# Etch per cycle from chlorine uptake and product stoichiometry

**Conventions.**

- The solid consists of one element M, with a uniform atomic density $n$ (atoms per volume).
- Areal densities and fluxes refer to the area of the flat mean surface.
- A cycle has two steps. In the *modification step* chlorine is supplied and binds to the surface. In the *removal step* the supply is off and ions drive products off the surface.
- $N_{\mathrm{Cl}}$ is the number of Cl atoms per area held at the end of the modification step. It counts atoms, not $\mathrm{Cl_2}$ molecules, and includes any bound below the top plane.
- $N_{\mathrm M}$ is the number of M atoms per area removed in one cycle.
- The etch per cycle $h$ is the mean recession of the surface in one cycle, positive into the solid.

## Problem 1. What is a monolayer?

The diamond lattice is a face-centred cubic lattice of cube edge $a$ with a basis of two atoms, at $(0,0,0)$ and $\tfrac a4(1,1,1)$. Find the atomic density $n$, the spacing $d$ of the atomic planes parallel to (100), and the number $\sigma$ of atoms per area in one such plane. How many bonds per surface atom does an ideal (100) cut sever?

**Solution.** In units of $a/4$ the atoms of one cubic cell sit at

$$(0,0,0),\ (0,2,2),\ (2,0,2),\ (2,2,0),$$

$$(1,1,1),\ (1,3,3),\ (3,1,3),\ (3,3,1).$$

There are eight atoms in the volume $a^3$. The first coordinate takes each of the values 0, 1, 2, 3 twice. The cell thus contains four equally spaced planes, each with two atoms in the area $a^2$:

$$n=\frac{8}{a^3},\qquad d=\frac a4,\qquad \sigma=\frac{2}{a^2}=nd. \tag{1}$$

The four nearest neighbours of the atom at the origin lie at $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. For an atom of the second sublattice these vectors are reversed. In both cases two neighbours lie in the plane above and two in the plane below. The cut therefore severs two bonds per surface atom.

*Convention.* One monolayer (ML) of any species means $\sigma$ atoms per area. A chlorine coverage of $\theta$ monolayers is $N_{\mathrm{Cl}}=\theta\sigma$. One Cl atom on each severed bond of the ideal (100) surface corresponds to $\theta=2$.

## Problem 2. From atoms to depth

A cycle removes $N_{\mathrm M}$ atoms per area, not necessarily evenly. It leaves no voids or overhangs, and the remaining solid keeps its density. Find $h$, first for a continuum and then for a stack of atomic planes. Must $h$ be a whole multiple of $d$?

**Solution.** Let the surface recede by $z(\mathbf r)$ at the lateral position $\mathbf r$. Over an area $\Omega$ the removed volume is

$$\int_\Omega z\,\mathrm d^2r=\Omega h,$$

by the definition of $h$ as a mean. This volume held $n\Omega h$ atoms, and that number equals $N_{\mathrm M}\Omega$. Hence

$$h=\frac{N_{\mathrm M}}{n}. \tag{2}$$

For the stack, start from a flat surface and number the planes $k=1,2,\dots$ from the top. Let $p_k$ be the fraction of plane $k$ that is removed. Without overhangs $p_k\ge p_{k+1}$, and the fraction $p_k-p_{k+1}$ of the area is lowered by $kd$. Then

$$h=d\sum_k k\,(p_k-p_{k+1})=d\sum_k p_k,\qquad N_{\mathrm M}=\sigma\sum_k p_k .$$

Division gives $h=N_{\mathrm M}d/\sigma$, which is (2) because $\sigma=nd$.

The sum of the $p_k$ need not be a whole number. Removing half of the top plane lowers half of the area by $d$ and leaves the rest in place, so $h=d/2$. The mean depth fixes how many atoms leave and does not fix which ones.

## Problem 3. A single product

Adopt three premises.

- **P1.** No M leaves during the modification step, and nothing that has left the surface returns.
- **P2.** Every M atom that leaves, and every Cl atom that leaves, does so in a chloride molecule of M.
- **P3.** The removal step clears the surface of chlorine.

Let the sole product be $\mathrm{MCl}_x$. Find $h$ in terms of $N_{\mathrm{Cl}}$, and in terms of $\theta$. What changes if P3 is dropped?

**Solution.** Let $Q$ molecules per area leave in one removal step. Each carries one M atom and $x$ Cl atoms. Conservation of the two elements gives

$$N_{\mathrm M}=Q\quad(\text{P1, P2}),\qquad N_{\mathrm{Cl}}=xQ\quad(\text{P2, P3}).$$

Eliminate $Q$ to get $N_{\mathrm M}=N_{\mathrm{Cl}}/x$, and insert this in (2):

$$\boxed{\,h=\frac{N_{\mathrm{Cl}}}{x\,n}\,} \tag{3}$$

With $N_{\mathrm{Cl}}=\theta\sigma$ and $\sigma=nd$,

$$\frac hd=\frac{\theta}{x}. \tag{4}$$

Consequences:

- The chlorine is a fixed budget, and $x$ is the cost of one M atom. At a given uptake, a more highly chlorinated product gives a *smaller* etch per cycle.
- One full plane per cycle requires $\theta=x$.
- Two crystal faces with the same $N_{\mathrm{Cl}}$ and the same $x$ recede equally, since $n$ does not depend on orientation.
- Within P1–P3, ion energy and flux can affect $h$ through $N_{\mathrm{Cl}}$ and $x$ alone, since no other process quantity appears in (3).

If P3 is dropped, a residue $N_{\mathrm{res}}$ of Cl atoms per area stays behind. The chlorine balance becomes $N_{\mathrm{Cl}}-N_{\mathrm{res}}=xQ$, so

$$h=\frac{\Delta N}{x\,n},\qquad \Delta N=N_{\mathrm{Cl}}-N_{\mathrm{res}}. \tag{5}$$

When successive cycles are identical, each modification step replaces what the preceding removal step took away. Then $\Delta N$ is also the uptake per cycle.

## Problem 4. Mixed products

Keep P1–P3. Species $j$ contains $m_j\ge1$ atoms of M and $c_j\ge1$ atoms of Cl, and $Q_j$ of its molecules leave per area and cycle. Write $x_j=c_j/m_j$.

(a) Show that (3) holds with a suitable mean $x$.

(b) Express $x$ through the fractions $f_j$ of the removed M, and through the fractions $g_j$ of the chlorine, that the species carry.

(c) Evaluate $x$ for a mixture of $\mathrm{MCl}$, $\mathrm{MCl_2}$, $\mathrm{MCl_4}$ and $\mathrm{M_2Cl_6}$ with the given molecule fractions 0.2, 0.5, 0.2 and 0.1.

**Solution.** (a) The two balances now read

$$N_{\mathrm M}=\sum_j m_jQ_j,\qquad N_{\mathrm{Cl}}=\sum_j c_jQ_j .$$

Define

$$x=\frac{\sum_j c_jQ_j}{\sum_j m_jQ_j}. \tag{6}$$

Then $N_{\mathrm M}=N_{\mathrm{Cl}}/x$, and (2) gives (3) again. So $x$ is the mean number of Cl atoms per removed M atom. It need not be a whole number.

(b) By definition

$$f_j=\frac{m_jQ_j}{N_{\mathrm M}},\qquad g_j=\frac{c_jQ_j}{N_{\mathrm{Cl}}}=\frac{f_jx_j}{x}.$$

Each set of fractions sums to 1. Summing $xg_j=f_jx_j$, and then $g_j/x_j=f_j/x$, over $j$ gives

$$x=\sum_j f_jx_j,\qquad \frac1x=\sum_j\frac{g_j}{x_j}. \tag{7}$$

The mean is arithmetic when weighted by removed M, and harmonic when weighted by chlorine. The second form turns (3) into

$$h=\sum_j\frac{g_jN_{\mathrm{Cl}}}{x_j\,n}.$$

Each species etches with its own share of the chlorine, and the depths add.

By the first form, $x$ lies between the smallest and the largest $x_j$. Therefore

$$\frac{N_{\mathrm{Cl}}}{x_{\max}\,n}\le h\le\frac{N_{\mathrm{Cl}}}{x_{\min}\,n}.$$

The arithmetic mean with chlorine weights is a different quantity:

$$\sum_j g_jx_j=\frac1x\sum_j f_jx_j^2=x+\frac1x\sum_j f_j\,(x_j-x)^2 .$$

It exceeds $x$ whenever species with different $x_j$ are present. Used in (3), it would then underestimate $h$.

(c) The average molecule holds 2.6 Cl atoms and 1.1 M atoms. By (6), $x$ = 2.36. The weights are:

| Species | $x_j$ | Molecule fraction | $f_j$ | $g_j$ |
|---|---|---|---|---|
| $\mathrm{MCl}$ | 1 | 0.2 | 0.182 | 0.077 |
| $\mathrm{MCl_2}$ | 2 | 0.5 | 0.455 | 0.385 |
| $\mathrm{MCl_4}$ | 4 | 0.2 | 0.182 | 0.308 |
| $\mathrm{M_2Cl_6}$ | 3 | 0.1 | 0.182 | 0.231 |

Both forms of (7) return this $x$. The chlorine content per molecule differs from it because $\mathrm{M_2Cl_6}$ removes two M atoms at once. The chlorine-weighted arithmetic mean is 2.77 and would make $h$ too small by 15 %.

## Problem 5. Finite doses

Keep P1 and P2, and replace P3 by a kinetic model. The surface offers $N_s$ chlorine sites per area, the same in every cycle. A fraction $u$ of them is occupied.

- Modification lasts a time $t_1$. Cl radicals arrive with flux $\Gamma$. They stick with probability $s$ on an empty site and do not stick on an occupied one.
- Removal lasts a time $t_2$. Ions arrive with flux $J$. Each ion releases on average $\eta u$ Cl atoms, bound in products of fixed mean composition $x$.

With $s$ and $\eta$ constant, find $h$ in the periodic state. When is (3) recovered? What happens on a wall that receives radicals but no ions?

**Solution.** The rate equations of the two steps are

$$N_s\frac{\mathrm du}{\mathrm dt}=s\Gamma\,(1-u),\qquad N_s\frac{\mathrm du}{\mathrm dt}=-\eta J\,u .$$

Introduce the dimensionless doses

$$A=\frac{s\Gamma t_1}{N_s},\qquad B=\frac{\eta Jt_2}{N_s}. \tag{8}$$

Modification multiplies the empty fraction $1-u$ by $e^{-A}$. Removal multiplies the occupied fraction $u$ by $e^{-B}$. Let $u_k$ be the occupancy at the end of the $k$th modification step. Then

$$u_{k+1}=1-\left(1-u_ke^{-B}\right)e^{-A}=1-e^{-A}+e^{-(A+B)}u_k .$$

This linear map has the fixed point

$$u_*=\frac{1-e^{-A}}{1-e^{-(A+B)}} .$$

The deviation $u_k-u_*$ shrinks by the factor $e^{-(A+B)}$ in each cycle. For $A+B>0$ the periodic state is therefore approached from any initial occupancy.

In that state $N_{\mathrm{Cl}}=N_su_*$ and $N_{\mathrm{res}}=N_su_*e^{-B}$. The chlorine turned over per cycle is $\Delta N=N_sF$, with $F=u_*(1-e^{-B})$. Equation (5) gives

$$h=h_0F,\qquad h_0=\frac{N_s}{x\,n},\qquad F=\frac{(1-e^{-A})(1-e^{-B})}{1-e^{-(A+B)}}. \tag{9}$$

The reciprocal of $F$ separates into one term for each step:

$$\frac1F=1+\frac{1}{e^A-1}+\frac{1}{e^B-1}. \tag{10}$$

Hence $F<1$ at finite doses, $F$ rises with either dose, and $F\to1$ when both grow without bound. In this limit $h$ tends to $h_0$, which is (3) with $N_{\mathrm{Cl}}=N_s$. The cycle is *self-limiting*: the fluxes, the times, $s$ and $\eta$ all drop out. An excess of one dose cannot make up for a shortage of the other, since $F\to1-e^{-B}$ as $A\to\infty$, and likewise with the roles exchanged.

For equal doses, (9) reduces to $F=\tanh(A/2)$. A target value $F_0$ is then reached at

$$A=B=\ln\frac{1+F_0}{1-F_0}. \tag{11}$$

For $F_0$ = 0.99 each dose must be 5.29.

A wall that receives no ions has $B=0$, and (9) gives $F=0$ for any $A>0$. Its sites fill with chlorine and stay filled, and it does not recede. If the ions travel along the surface normal without scattering, the vertical walls of a trench are in this state while the floor is etched. The etch of this model is thus *directional*.

## Problem 6. Removal without chlorine, and synergy

Relax P2. In addition to the process of Problem 5, each ion sputters on average $Y(1-u)$ bare M atoms, with $Y$ constant. Sputtering leaves $u$ unchanged. Find $h$ and the effective value of $x$ in the periodic state. Find also the synergy, defined as

$$S=\frac{h-\alpha-\beta}{h},$$

where $\alpha$ is the depth removed by the modification step alone, and $\beta$ the depth removed by the ion step alone from a chlorine-free surface.

**Solution.** During removal $u=u_*e^{-Bt/t_2}$. Its time average over the step is $u_*(1-e^{-B})/B=F/B$. The number of atoms sputtered per area is therefore

$$YJ\int_0^{t_2}(1-u)\,\mathrm dt=YJt_2\left(1-\frac FB\right)=\frac{YN_s}{\eta}\,(B-F),$$

where (8) was used in the last step.

On a fully occupied surface one ion removes $\eta/x$ atoms of M as chloride. On a bare surface it removes $Y$. Call the ratio of these yields $r=xY/\eta$, and take $0<r<1$. By (2) the sputtered atoms add the depth $h_0r(B-F)$ to (9):

$$h=h_0\left[(1-r)F+rB\right]. \tag{12}$$

At large $B$ the term $rB$ keeps growing, so the cycle is no longer self-limiting.

A sputtered atom is a product with $m_j=1$ and $c_j=0$. The balances behind (6) admit such a species. Equation (5) therefore still holds if $x$ is replaced by the mean over all removed atoms,

$$x_{\mathrm{eff}}=\frac{N_sF}{nh}=\frac{x}{1+r\,(B/F-1)}. \tag{13}$$

Since $F\le1-e^{-B}<B$, it follows that $x_{\mathrm{eff}}<x$. A value of $x$ inferred from uptake and depth then lies below the true chlorine content per M atom of the chlorides.

By P1, $\alpha=0$. With $u=0$ throughout, $\beta=YJt_2/n=h_0rB$. Hence

$$S=\frac{(1-r)F}{(1-r)F+rB}=\left[1+\frac{r}{1-r}\,\frac BF\right]^{-1}. \tag{14}$$

From (10),

$$\frac BF=\frac{B}{1-e^{-B}}+\frac{B}{e^A-1}.$$

The second term rises with $B$. So does the first, because its derivative has the sign of $e^B-1-B>0$. At fixed $A$, a longer ion step therefore raises the chlorine turnover $F$ and lowers the synergy. For $r\to0$ at fixed doses, $S\to1$ and (12) returns to (9).

## Problem 7. Si(100) with two monolayers of chlorine

Plasma radicals chlorinate a Si(100) surface to two monolayers of Cl in every cycle. In the removal step the chlorine leaves as $\mathrm{SiCl_4}$. Model the silicon as a diamond lattice with an assumed cube edge $a$ = 0.54 nm. Densities, depths and cycle counts below belong to this model crystal.

(a) Under P1–P3, find the etch per cycle in atomic planes and in nanometres. How many cycles remove a depth of at least 10 nm?

(b) Compare other products at the same uptake.

(c) Suppose that the same uptake gave a depth of 0.1 nm per cycle, with $\mathrm{SiCl_2}$ and $\mathrm{SiCl_4}$ as the products and P1–P3 in force. Find their shares.

(d) Return to $\mathrm{SiCl_4}$ as the sole chloride, and let the two monolayers be the site density $N_s$. Take the assumed model parameters $s$ = 0.5, $\Gamma$ = 10¹⁶ cm⁻² s⁻¹, $\eta$ = 2, $J$ = 2 × 10¹⁵ cm⁻² s⁻¹ and $Y$ = 0.005. Find the step times that give $F$ = 0.99 with equal doses, and the resulting $h$ and $S$.

**Solution.** (a) Here $\theta=2$ and $x=4$. From (1), $N_{\mathrm{Cl}}=2\sigma=4/a^2$. Equation (3) gives

$$\boxed{\,h=\frac{4/a^2}{4\cdot 8/a^3}=\frac a8=\frac d2\,}$$

The cycle removes half an atomic plane, whatever the value of $a$. The count behind this: there are two Cl atoms per top-plane atom, and a $\mathrm{SiCl_4}$ molecule needs four. The chlorine of two surface atoms is spent on removing one.

| Quantity | Formula | Value |
|---|---|---|
| Atomic density | $n=8/a^3$ | 5.08 × 10²² cm⁻³ |
| Plane spacing | $d=a/4$ | 0.135 nm |
| One monolayer | $\sigma=2/a^2$ | 6.86 × 10¹⁴ cm⁻² |
| Chlorine uptake | $N_{\mathrm{Cl}}=2\sigma$ | 1.37 × 10¹⁵ cm⁻² |
| Silicon removed | $N_{\mathrm M}=N_{\mathrm{Cl}}/4$ | 3.43 × 10¹⁴ cm⁻² |
| Etch per cycle | $h=N_{\mathrm M}/n$ | 0.0675 nm |

The required depth is 148.1 times $h$, so 149 cycles are needed. A full plane per cycle with this product would take four monolayers of chlorine.

(b) With $\theta=2$, equation (4) gives $h/d=2/x$:

| Product | $x$ | $h/d$ | $h$ (nm) |
|---|---|---|---|
| $\mathrm{SiCl}$ | 1 | 2 | 0.270 |
| $\mathrm{SiCl_2}$ | 2 | 1 | 0.135 |
| Mixture of Problem 4 | 2.36 | 0.846 | 0.114 |
| $\mathrm{SiCl_4}$ | 4 | 1/2 | 0.0675 |

By the bound in Problem 4, $a/8$ is the smallest etch per cycle that two monolayers can give under P1–P3 with products of $x_j\le4$.

(c) Invert (4): $x=\theta d/h$ = 2.70. Let $f$ be the fraction of the removed silicon that leaves as $\mathrm{SiCl_4}$. By (7), $x=4f+2(1-f)$, so $f=(x-2)/2$ = 0.350. The share of the chlorine that leaves as $\mathrm{SiCl_4}$ is $g=4f/x$ = 0.519.

(d) Now $N_s=2\sigma$ and $h_0=a/8$. Equation (11) gives $A=B$ = 5.29. From (8), the step times are $t_1=AN_s/(s\Gamma)$ = 1.45 s and $t_2=BN_s/(\eta J)$ = 1.82 s.

The yield ratio is $r=4Y/\eta$ = 0.010. In the periodic state the chloride channel removes $h_0F$ = 0.0668 nm per cycle, and sputtering removes $h_0r(B-F)$ = 0.0029 nm. Equations (13) and (14) give $x_{\mathrm{eff}}$ = 3.83 and $S$ = 0.949.

By (12), the model with these finite doses etches 0.0697 nm per cycle. This is 3.3 % above the stoichiometric value for two monolayers of Cl leaving as $\mathrm{SiCl_4}$, $h=a/8$ = 0.0675 nm.

Self-limitation survives only as a shoulder near $a/8$: as the ion dose grows, the chloride channel $h_0F$ levels off just below this value, while sputtering keeps the total $h$ rising. The plot shows both depths, together with the depth $\beta$ that ions alone remove from a chlorine-free surface, against $B$ on a logarithmic axis at fixed $A$ = 5.29 and $r$ = 0.010. The dose chosen in (d), $B$ = 5.29, lies on the shoulder.

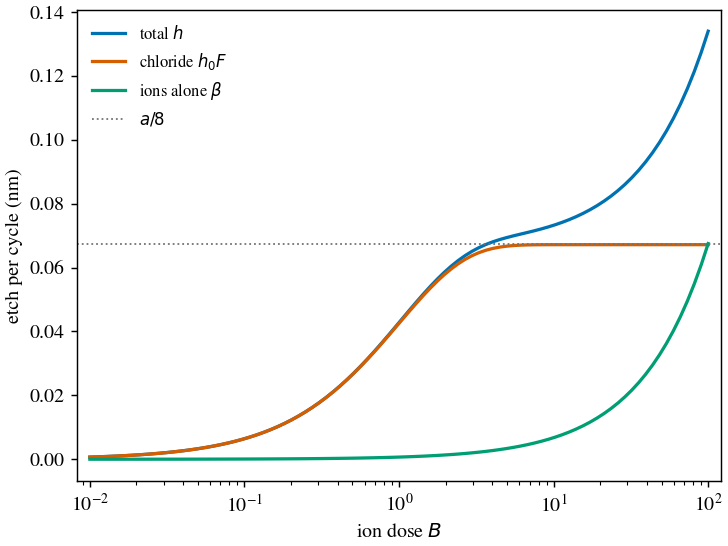

